# Optimum leg conductance and least noise-equivalent power of a thermopile

## Result

A thermopile has $N$ couples, thermally in parallel and electrically in series, between an absorber and a frame at temperature $T$. Leg $i=1,2$ of each couple has thermal conductivity $k_i$, resistivity $r_i$ and width $w_i$. All legs have length $L$ and thickness $t$, and $S>0$ is the difference of the two Seebeck coefficients. The legs have total thermal conductance $G$, and a parasitic conductance $G_0$ lies in parallel with them.

Under Johnson noise the noise-equivalent power (NEP) is least for

$$G=G_0,\qquad \frac{w_1}{w_2}=\sqrt{\frac{k_2r_1}{k_1r_2}}. \tag{1}$$

The least value is independent of $N$:

$$\mathrm{NEP}_{\min}=4\sqrt{\frac{k_BTG_0}{Z}},\qquad Z=\frac{S^2}{\left(\sqrt{k_1r_1}+\sqrt{k_2r_2}\right)^2}. \tag{2}$$

The premises are these.

- The absorber is isothermal and takes up a steady power $P$, which warms it by $\Delta T\ll T$. The NEP refers to absorbed power and unit bandwidth.
- The legs have constant properties, no contact resistance and no heat exchange through their sides.
- Both widths can be chosen freely, and $G_0$ does not depend on them.
- The output is read at open circuit, so there is no mean Peltier or Joule heat.
- The noise counted is the Johnson noise of the total resistance $R$, with one-sided spectral density $4k_BTR$. This is shown below to require $ZT\ll1$.

Adding the thermal conductances and the electrical resistances gives

$$G=\frac{Nt}{L}(k_1w_1+k_2w_2),\qquad R=\frac{NL}{t}\left(\frac{r_1}{w_1}+\frac{r_2}{w_2}\right). \tag{3}$$

The signal is $NS\,\Delta T$ with $\Delta T=P/(G_0+G)$, so the responsivity is $NS/(G_0+G)$. The NEP is the noise voltage density divided by the responsivity:

$$\mathrm{NEP}^2=\frac{4k_BTR\,(G_0+G)^2}{N^2S^2}. \tag{4}$$

## A wrong attempt

**This attempt is wrong: its last line is not the least NEP.**

Give both legs one width,

$$w_1=w_2=w. \tag{W1}$$

In the product of the two expressions (3), the dimensions $w$, $t$ and $L$ cancel:

$$RG=N^2(k_1+k_2)(r_1+r_2). \tag{W2}$$

Eliminating $R$ from (4) gives

$$\mathrm{NEP}^2=\frac{4k_BT}{Z_W}\,\frac{(G_0+G)^2}{G},\qquad Z_W=\frac{S^2}{(k_1+k_2)(r_1+r_2)}. \tag{W3}$$

The derivative of $(G_0+G)^2/G$ with respect to $G$ is $1-G_0^2/G^2$, which changes from negative to positive at $G=G_0$. The attempt therefore claims as the least NEP

$$\mathrm{NEP}_W=4\sqrt{\frac{k_BTG_0}{Z_W}}\qquad\text{(wrong)}. \tag{W4}$$

## The symptom

Replace material 2 by one with conductivity $sk_2$, resistivity $r_2/s$ and the same Seebeck coefficient, where $s>0$, and divide $w_2$ by $s$. By (3), neither $G$ nor $R$ changes. Every design in the first pair of materials thus has a twin of equal NEP in the second pair, and the least NEP cannot depend on $s$.

Line (W4) fails this test, because the denominator of $Z_W$ becomes

$$(k_1+sk_2)(r_1+r_2/s),$$

which varies with $s$. Equation (2) passes, since it contains $k_2$ and $r_2$ through their product.

The failure also supplies a counterexample. An equal-width device in the second pair is the twin of a device with $w_2=sw_1$ in the original pair. For the model evaluated below, $s=2$ with $G=G_0$ gives 0.845 times the supposed minimum, so an admissible design lies below it.

## The faulty line

The fault is (W1). There are two free widths, and that line fixes their ratio before the minimisation begins. The later lines follow from it, so (W4) is the best NEP among equal-width devices.

Put $x=w_1/w_2$. Equation (3) then gives

$$RG=N^2F(x),\qquad F(x)=(k_1x+k_2)\left(\frac{r_1}{x}+r_2\right). \tag{5}$$

Let $f_G$ be the share of leg 1 in the leg conductance and $f_R$ its share in the resistance. Differentiation gives

$$\frac{d\ln F}{d\ln x}=f_G-f_R,\qquad f_G=\frac{k_1x}{k_1x+k_2},\qquad f_R=\frac{r_1/x}{r_1/x+r_2}. \tag{6}$$

Narrowing leg 1 relative to leg 2 lowers $F$ as long as $f_G>f_R$. The choice $x=1$ is stationary if and only if $k_1/r_1=k_2/r_2$.

## The mended derivation

Inserting (5) in (4) separates the width ratio from the total conductance:

$$\mathrm{NEP}^2=\frac{4k_BT}{S^2}\,F(x)\,\frac{(G_0+G)^2}{G}. \tag{7}$$

The number of couples has cancelled. Scaling both widths together changes $G$ at fixed $x$, so the two positive factors can be minimised independently. Each is a constant plus a non-negative term:

$$F(x)=\left(\sqrt{k_1r_1}+\sqrt{k_2r_2}\right)^2+\left(\sqrt{k_1r_2x}-\sqrt{k_2r_1/x}\right)^2, \tag{8}$$

$$\frac{(G_0+G)^2}{G}=4G_0+\frac{(G-G_0)^2}{G}. \tag{9}$$

The last terms of (8) and (9) vanish at the conditions (1). There $F=S^2/Z$ and $\mathrm{NEP}^2=16k_BTG_0/Z$, which proves (2). Solving (1) and (3) for the widths gives

$$w_i=\frac{G_0L}{Ntk_i}\,\frac{\sqrt{k_ir_i}}{\sqrt{k_1r_1}+\sqrt{k_2r_2}}. \tag{10}$$

By the fluctuation–dissipation theorem, the fluctuating heat flow through $G_0+G$ near equilibrium would add $4k_BT^2(G_0+G)$ to $\mathrm{NEP}^2$. At the optimum this is $8k_BT^2G_0$, or $ZT/2$ times the Johnson term. Leaving it out therefore requires $ZT\ll1$.

## Size of the error

Setting $x=1$ in (8) gives

$$\frac{\mathrm{NEP}_W}{\mathrm{NEP}_{\min}}=\sqrt{\frac{Z}{Z_W}}=\left[1+\left(\frac{\sqrt{k_1r_2}-\sqrt{k_2r_1}}{\sqrt{k_1r_1}+\sqrt{k_2r_2}}\right)^2\right]^{1/2}. \tag{11}$$

This factor contains neither $G_0$ nor $N$ nor $S$.

**Couples.** Take a model with silicon as leg 1 and germanium as leg 2. The legs are assumed to keep the bulk conductivities $k_1$ = 130 W/(m K) and $k_2$ = 58 W/(m K) (compiled values, Ioffe Institute, temperature not stated). Further assumed parameters are $r_1$ = 0.001 Ω cm, $r_2$ = 0.01 Ω cm, $S$ = 500 µV/K, $N$ = 10, $L$ = 200 µm and $t$ = 0.5 µm. All results below are those of this model.

**Package.** The sealed package holds nitrogen, of molecular mass $m$ = 28 amu, at $p$ = 10 Pa and $T$ = 300 K. The absorber has an assumed area $A$ = 1 mm² and an assumed gap of 20 µm to the wall on each side. For an assumed molecular diameter $d$ = 0.4 nm, the mean free path $k_BT/(\sqrt2\,\pi d^2p)$ is 29 times the gap, and the gas is treated as free-molecular.

The molecular flux on each face is $p/\sqrt{2\pi mk_BT}$. Assume rigid diatomic molecules and full thermal accommodation. Each molecule then removes $3k_B\Delta T$, of which $2k_B\Delta T$ is translational and $k_B\Delta T$ rotational. Assume also one black face, one non-emitting face, black walls and no further heat path. To first order in $\Delta T$, with $\sigma$ the Stefan–Boltzmann constant,

$$G_0=\frac{6Ak_Bp}{\sqrt{2\pi mk_BT}}+4\sigma T^3A. \tag{12}$$

The gas contributes 23.8 µW/K and radiation 6.12 µW/K, so $G_0$ = 29.9 µW/K. Both designs in the table have $G=G_0$.

| Quantity | Equal widths (wrong) | Optimum |
|---|---|---|
| Silicon width $w_1$ (µm) | 6.37 | 2.96 |
| Germanium width $w_2$ (µm) | 6.37 | 14.0 |
| Silicon share of conductance, $f_G$ | 0.691 | 0.321 |
| Silicon share of resistance, $f_R$ | 0.0909 | 0.321 |
| Responsivity (V/W) | 83.5 | 83.5 |
| Resistance $R$ (kΩ) | 69.1 | 42.1 |
| $Z_WT$ or $ZT$ | 0.00363 | 0.00596 |
| NEP (pW/√Hz) | 405 | 316 |

At the optimum the omitted heat-flow noise is 0.30 % of the Johnson term in $\mathrm{NEP}^2$, so the model meets the premise of small $ZT$.

The two designs have the same responsivity, and the slip acts through the resistance, which it raises by a factor of 1.64. Equal widths therefore give an NEP that is 28 % above the least value, which is reached with germanium legs 4.73 times as wide as the silicon legs.

Both curves of the NEP (7) against the width ratio $x$ reach the same minimum, 316 pW/√Hz, one for silicon and germanium and one with germanium replaced by the material with $s=2$, each at $G=G_0$ = 29.9 µW/K and $T$ = 300 K. The replacement only shifts the curve along the logarithmic axis, moving the optimum from $x$ = 0.211 to 0.422. The equal-width designs, marked at $x=1$, lie above the minimum at 405 and 342 pW/√Hz, so the dependence of (W4) on $s$ comes from holding $x$ fixed while the curve shifts.

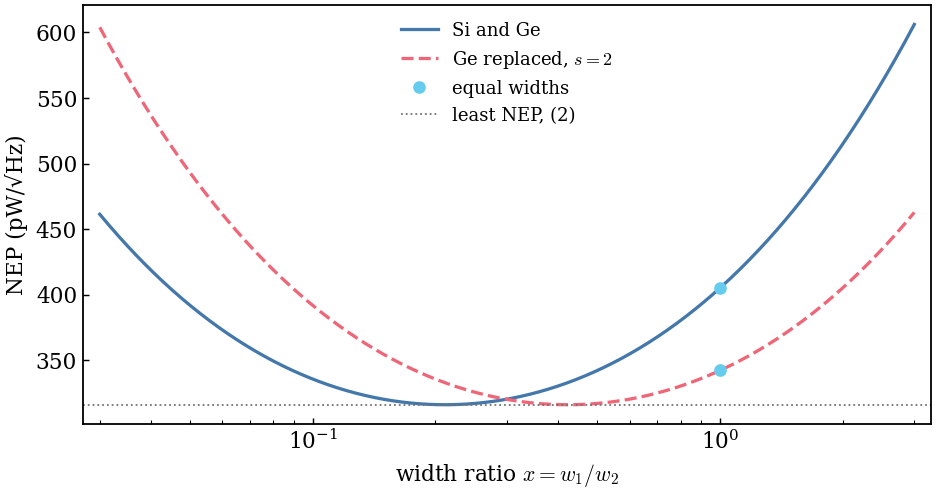

